Dear colleague,

Protons released in an oxide and drifting to the silicon interface make interface traps over many decades of time. Below I derive that time dependence from a random walk with a broad distribution of waiting times, and then put in numbers for two model films, one called wet and one called dry.

1. Premises

(a) A proton sits on a bridging oxygen, waits, and hops to a neighbouring one. I project the sites on the field direction as a chain of spacing a. The interface is an absorbing end. The chain continues without end on the gate side.

(b) Waiting times are independent, drawn afresh at each hop from a density ψ(t), and independent of the hop direction and of the field. The first wait starts at t = 0, when the protons are released. The probability of still waiting at time t, Φ(t) = ∫ₜ^∞ ψ(t′) dt′, has the tail

Φ(t) ≃ (t/τ)^(−α) / Γ(1−α), 0 < α < 1,

which corresponds to ψ(t) ≃ α τ^α t^(−1−α) / Γ(1−α). This defines the time scale τ.

(c) A hop goes toward the interface with probability p and away from it with q = 1 − p. Local detailed balance in a uniform field F > 0, counted positive when it drives protons to the interface, gives p/q = exp(eFa/k_BT). The mean displacement per hop is therefore

l(F) = a(p − q) = a tanh(eFa/2k_BT).

(d) Protons do not disturb the field or each other, and none is lost on the way. Each arriving proton at once turns a hydrogen-passivated silicon bond into an interface trap with a fixed probability η. The supply of such bonds is not depleted.

2. The waiting time in Laplace space

Write ψ*(s) = ∫₀^∞ e^(−st) ψ(t) dt. Integration by parts gives 1 − ψ*(s) = s ∫₀^∞ e^(−st) Φ(t) dt. With y = st this becomes

1 − ψ*(s) = ∫₀^∞ e^(−y) Φ(y/s) dy.

For s → 0 the tail of Φ may be inserted, because Φ(t) is bounded by a constant times (t/τ)^(−α) at all t, so that dominated convergence applies. The remaining integral ∫₀^∞ e^(−y) y^(−α) dy equals Γ(1−α) and cancels the denominator:

1 − ψ*(s) ≃ (sτ)^α, s → 0.

The power α < 1 expresses the infinite mean waiting time. A finite mean would give a term linear in s.

3. Mean drift

Consider first a proton that has not met the interface. The probability of exactly n hops by time t has the transform ψ*(s)ⁿ [1 − ψ*(s)]/s: n completed waits and one unfinished. Multiplying by n and summing gives the transform of the mean hop number,

ψ*(s) / {s[1 − ψ*(s)]} ≃ τ^(−α) s^(−1−α).

The transform of t^α is Γ(1+α) s^(−1−α). Since the mean hop number never decreases with time, Karamata's Tauberian theorem lets us read off its long-time form. Each hop contributes l(F) on average, independently of the waits, so

⟨x(t)⟩ ≃ l(F) (t/τ)^α / Γ(1+α), t ≫ τ.

The drift is proportional to l(F) t^α, and the mean velocity falls as t^(α−1).

4. How many hops to the interface?

Start one site from the absorbing end, and let φ(z) be the sum over j of z^j times the probability that absorption takes j hops. The first hop either finishes the task, with probability p, or leaves two sites to be gained, with probability q. Hence

φ = pz + qzφ².

The root that vanishes at z → 0 is

φ(z) = [1 − √(1 − 4pqz²)] / (2qz).

At z = 1 the square root is p − q, so φ(1) = 1: every proton arrives eventually. Differentiating the quadratic equation at z = 1 gives φ′(1) = 1 + 2qφ′(1), and therefore φ′(1) = 1/(1 − 2q) = 1/(p − q).

A proton starting k sites away, at distance d = ka, must gain one site k times. These stages are independent and alike, so the generating function is φ(z)^k. Backward hops are fully included.

5. Transit time and scaling

The arrival time tₐ is the sum of as many waiting times as there were hops. Averaging e^(−s tₐ) first over the waits and then over the hop number replaces z by ψ*(s):

⟨e^(−s tₐ)⟩ = φ(ψ*(s))^k.

Define the transit time

t_T = τ [d/l(F)]^(1/α)

and set s = σ/t_T with σ fixed. As k → ∞ at fixed p, s tends to zero, and steps 2 and 4 give

k ln φ(ψ*(s)) ≃ −[k/(p − q)] (sτ)^α = −(d/l) (στ/t_T)^α = −σ^α.

Thus

⟨exp(−σ tₐ/t_T)⟩ → exp(−σ^α).

By the continuity theorem for Laplace transforms, the distribution of tₐ/t_T tends to a fixed law, the one-sided stable law of index α. Call its cumulative distribution A(θ), with θ = t/t_T. For protons released in a sheet at distance d, the arrived fraction is A(t/t_T). Field, temperature and thickness enter through t_T, as long as α is fixed.

6. Uniform source

Now let the protons be released uniformly over 0 < x < d. A proton from x = ξd has the transit time ξ^(1/α) t_T. The arrived fraction is therefore

G(θ) = ∫₀¹ A(θ ξ^(−1/α)) dξ,

again a function of θ = t/t_T, fixed by α and the source profile. Starting points within a fixed number of sites of the interface, where k is not large, have vanishing weight as d/a → ∞. Averaging the transform of step 5 over ξ gives the transform of the arrival density,

∫₀¹ exp(−ξσ^α) dξ = [1 − exp(−σ^α)] / σ^α,

and division by σ gives that of G.

Early times. For σ → ∞ the transform of G tends to σ^(−1−α). As G is monotonic, the Tauberian theorem gives

G ≃ θ^α / Γ(1+α), τ ≪ t ≪ t_T.

This equals ⟨x(t)⟩/d from step 3: the arrived fraction is the mean drift distance divided by the source thickness.

Late times. Expand the exponential for σ → 0. The transform of 1 − G is

(1/σ) {1 − [1 − exp(−σ^α)]/σ^α} ≃ σ^(α−1)/2.

The transform of θ^(−α) is Γ(1−α) σ^(α−1), and 1 − G is monotonic, so

G ≃ 1 − C t^(−α), C = t_T^α / [2Γ(1−α)], t ≫ t_T.

For the sheet source the same argument starts from 1 − exp(−σ^α) ≃ σ^α, and C is twice as large. The factor 1/2 is the mean of ξ over the uniform source.

With N_H protons released per unit area, premise (d) gives the trap build-up

ΔN_it(t) = η N_H G(t/t_T).

7. Closed form for α = 1/2

Here the law of step 5 has the density

f(θ) = exp(−1/(4θ)) / (2√π θ^(3/2)).

To verify this, substitute θ = 1/(4v²). The transform of f becomes (2/√π) I(b), with I(b) = ∫₀^∞ exp(−v² − b²/v²) dv and b = √σ/2. Differentiating I with respect to b and then substituting w = b/v gives dI/db = −2I. With I(0) = √π/2, I = (√π/2) e^(−2b), and the transform is exp(−√σ), as required.

The same substitution in the integral of f from 0 to θ gives A(θ) = erfc(1/(2√θ)). With u = 1/(2√θ) = ½√(t_T/t), the uniform source has G = ∫₀¹ erfc(uξ) dξ. Integration by parts yields

G = erfc(u) + [1 − exp(−u²)] / (u√π).

For large u this is 1/(u√π) = 2√(θ/π), and for small u it is 1 − u/√π. Both agree with step 6, since Γ(3/2) = √π/2 and Γ(1/2) = √π.

8. Numerical illustration: a wet and a dry model film

Take a field of 0.1 V/nm and protons released uniformly within 200 nm of the interface. The spacing of the bridging-oxygen sites is an assumed a = 0.3 nm. I also assume α = 1/2 in both films at every temperature, and a thermally activated time scale

τ = τ₀ exp(E/k_BT),

with assumed values τ₀ = 1 ns, E = 0.30 eV for the wet film and E = 0.33 eV for the dry one. The difference between the films is thus an input of the model, and the results below belong to the model.

At 300 K, l = 0.157 nm and d/l = 1280. For the wet film τ = 1.10 × 10⁻⁴ s, and therefore

t_T = τ(d/l)² = 178 s.

At t = 1000 s this gives u = 0.211 and G = 0.882. The same steps give the following values, all at t = 1000 s:

T = 200 K
  wet: t_T = 3.28 × 10⁴ s, G = 0.197
  dry: t_T = 1.87 × 10⁵ s, G = 0.0826

T = 300 K
  wet: t_T = 178 s, G = 0.882
  dry: t_T = 569 s, G = 0.792

T = 375 K
  wet: t_T = 25.5 s, G = 0.955
  dry: t_T = 64.4 s, G = 0.929

The largest τ in this set, that of the dry film at 200 K, is 0.207 s, less than a thousandth of t.

How does the build-up proceed in time in the two model films? The arrived fraction G is plotted against t at 200 K and 300 K, with α = 1/2, a field of 0.1 V/nm and a source thickness of 200 nm held fixed; the vertical line marks t = 1000 s. Each rise extends over several decades, and cooling from 300 K to 200 K delays it much more than the change from the wet to the dry film does.

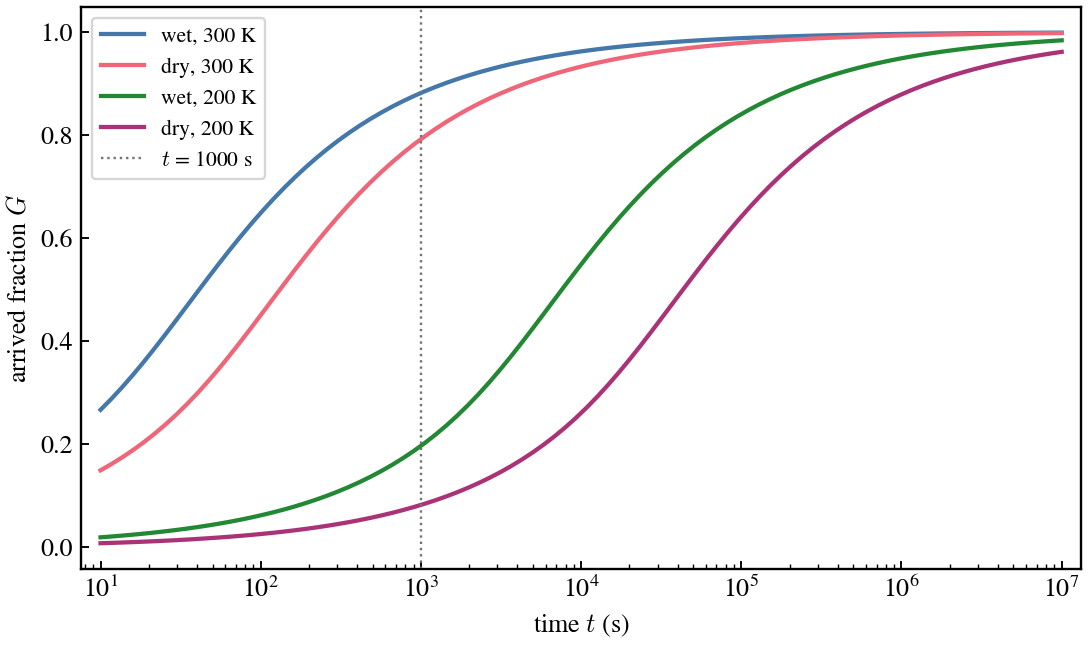

At 200 K both films are in the early regime, where G is proportional to l(F) τ^(−α). The dry-to-wet ratio of arrived fractions is then exp[−α(E_dry − E_wet)/k_BT] = 0.419, while the transit times differ by the larger factor exp[(E_dry − E_wet)/k_BT] = 5.70. At 375 K the wet film is in the late regime: the fraction still missing is 0.0450, and the late law gives 0.0450.

For an assumed N_H = 10¹¹ cm⁻² and an assumed conversion probability η = 0.5, the trap densities at 300 K and t = 1000 s are ΔN_it = 4.41 × 10¹⁰ cm⁻² in the wet model film and 3.96 × 10¹⁰ cm⁻² in the dry one.